Dear colleague,

One decaying mode is enough to show why heavier boron doping can stop helping your diamond anode. Take a uniform p$^+$ emitter occupying $x>0$, with the junction at $x=0$. All $N$ boron acceptors per volume are ionised, the hole density stays at $N$, and the injected electrons are non-degenerate, move by diffusion with coefficient $D$, and have the Auger-limited lifetime $\tau=1/(CN^2)$.

\textbf{What the junction supplies.} Let $n_i$ be the intrinsic density of the base, and $p_L$, $n_L$ its carrier densities beside the junction. Define
\begin{equation}
\nu^2=p_Ln_L-n_i^2 ,\qquad J_n=q\,h\,\nu^2 ,
\end{equation}
where $J_n$ is the magnitude of the electron current density lost to the emitter and $q$ the elementary charge. In high-level injection $p_L=n_L$. A smaller $h$ means better hole injection at given $\nu$ and total current.

Metallic doping makes the holes degenerate, so I define the \emph{apparent} narrowing $\Delta$ by the equilibrium product in the emitter, $Nn_0=n_i^2e^{\Delta/kT}$. With a non-degenerate base and flat quasi-Fermi levels across the junction, both products grow by the same factor under bias. Subtracting equilibrium gives the excess electron density at $x=0$:
\begin{equation}
u_0=\frac{\nu^2}{N}\,e^{\Delta/kT}. \label{edge}
\end{equation}

\textbf{The one-mode emitter.} Use the single basis function $u(x)=u_0e^{-\kappa x}$. The electron flux entering is $D\kappa u_0$; the recombination integrated over the emitter is $CN^2u_0/\kappa$. Their balance fixes
\begin{equation}
\kappa=N\sqrt{C/D}.
\end{equation}
Then $Du''=CN^2u$ holds at every $x$, so this one mode solves the thick-emitter problem exactly. Dividing the entering flux by $\nu^2$ gives
\begin{equation}
h=\frac{D\kappa u_0}{\nu^2}=\sqrt{DC}\;e^{\Delta/kT}. \label{h}
\end{equation}
Doping shortens the diffusion length $L=1/\kappa$ as $1/N$, which steepens the profile, and lowers $u_0$ as $1/N$ at fixed $\Delta$. The two effects cancel in the flux.

\textbf{Numbers for the model.} At 300 K I assume $C=$ 10⁻³⁰ cm$^6$\,s$^{-1}$, $D=$ 1 cm$^2$\,s$^{-1}$ and $\Delta=$ 60 meV. These are model parameters, so the results belong to the model. For $\nu=$ 10¹⁷ cm$^{-3}$, two dopings give:

\begin{center}
\begin{tabular}{lll}
\hline
$N$ (cm$^{-3}$) & 5 × 10²⁰ & 10²¹ \\
$\tau$ (ps) & 4 & 1 \\
$L$ (nm) & 20 & 10 \\
$u_0$ (cm$^{-3}$) & 2.04 × 10¹⁴ & 1.02 × 10¹⁴ \\
$h$ (cm$^4$\,s$^{-1}$) & 1.02 × 10⁻¹⁴ & 1.02 × 10⁻¹⁴ \\
\hline
\end{tabular}
\end{center}

In both columns $u_0$ is below a thousandth of $N$, consistent with a fixed hole density.

\textbf{Comparison with a finite emitter.} Let a metal contact at $x=W$ hold the excess at zero. Now both modes $e^{\pm\kappa x}$ enter, and
\begin{equation}
u(x)=u_0\frac{\sinh[\kappa(W-x)]}{\sinh(\kappa W)},\qquad
h_W=\sqrt{DC}\;e^{\Delta/kT}\coth(\kappa W). \label{finite}
\end{equation}
For $\kappa W\to\infty$ this becomes the one-mode result (\ref{h}). For $\kappa W\to0$ it becomes $h_W\to De^{\Delta/kT}/(NW)$, and heavier doping at fixed $D$ and $\Delta$ does improve injection. With $W=$ 50 nm, the factor $\coth(\kappa W)$ is 1.01357 at the lower doping and 1.00009 at the higher.

Doping $N$ is varied in the figure, which compares $h_W$ with its two limits at fixed $T=$ 300 K, $W=$ 50 nm, $\Delta=$ 60 meV, $C=$ 10⁻³⁰ cm$^6$\,s$^{-1}$ and $D=$ 1 cm$^2$\,s$^{-1}$. At low doping $h_W$ falls as $1/N$ along the thin-emitter limit; at high doping it levels off at the one-mode value. The two limits cross at $\kappa W=1$, here $N=$ 2.00 × 10²⁰ cm$^{-3}$.

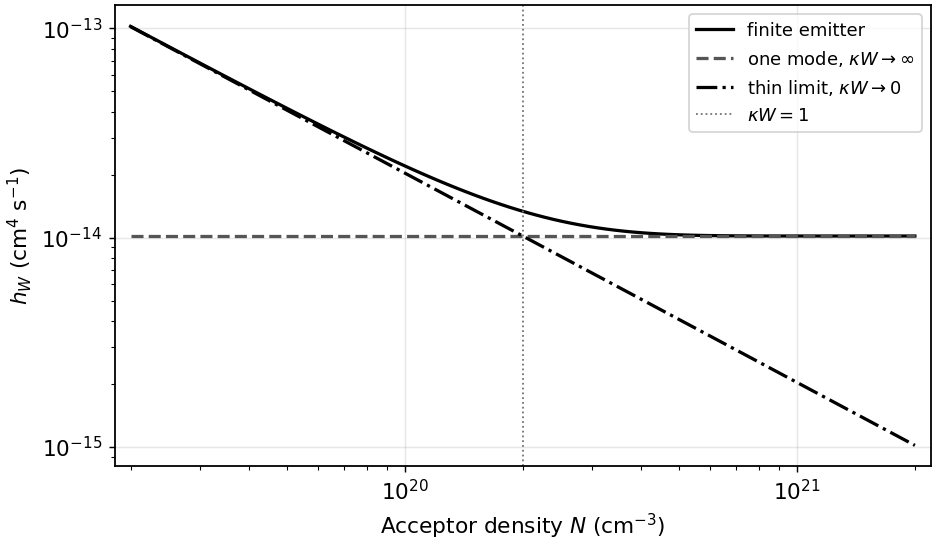

\textbf{Where doping re-enters.} At constant $C$ and $T$, equation (\ref{h}) gives
\begin{equation}
\frac{d\ln h}{d\ln N}=\frac12\,\frac{d\ln D}{d\ln N}+\frac{1}{kT}\,\frac{d\Delta}{d\ln N}.
\end{equation}
If $D$ is fixed, $h$ rises with doping when $\Delta$ rises. Suppose the higher doping brings $\Delta$ to an assumed 80 meV. Then $h$ becomes 2.21 × 10⁻¹⁴ cm$^4$\,s$^{-1}$, larger by a factor 2.17. At the same $\nu$ and a total current density $J=$ 100 A\,cm$^{-2}$, the hole injection efficiency $1-J_n/J$ drops from 0.837 to 0.646.

The word ``apparent'' matters for a metallic anode. For a parabolic valence band, unchanged densities of states and a true gap narrowing $G$, put the Fermi level $\eta kT$ below the valence-band edge. Then
\begin{equation}
\Delta=G+kT\ln\!\left[e^{-\eta}\mathcal F(\eta)\right],\qquad
\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{1+e^{\varepsilon-\eta}} .
\end{equation}
Since $1/(1+e^{\varepsilon-\eta})<e^{\eta-\varepsilon}$, we have $\mathcal F(\eta)<e^{\eta}$, and the logarithm is negative. True narrowing therefore raises $h$, while hole degeneracy lowers it. To judge a heavier boron dose at fixed $D$ and $C$, compare the change in $G$ with the change in the degeneracy term: injection worsens when their sum increases.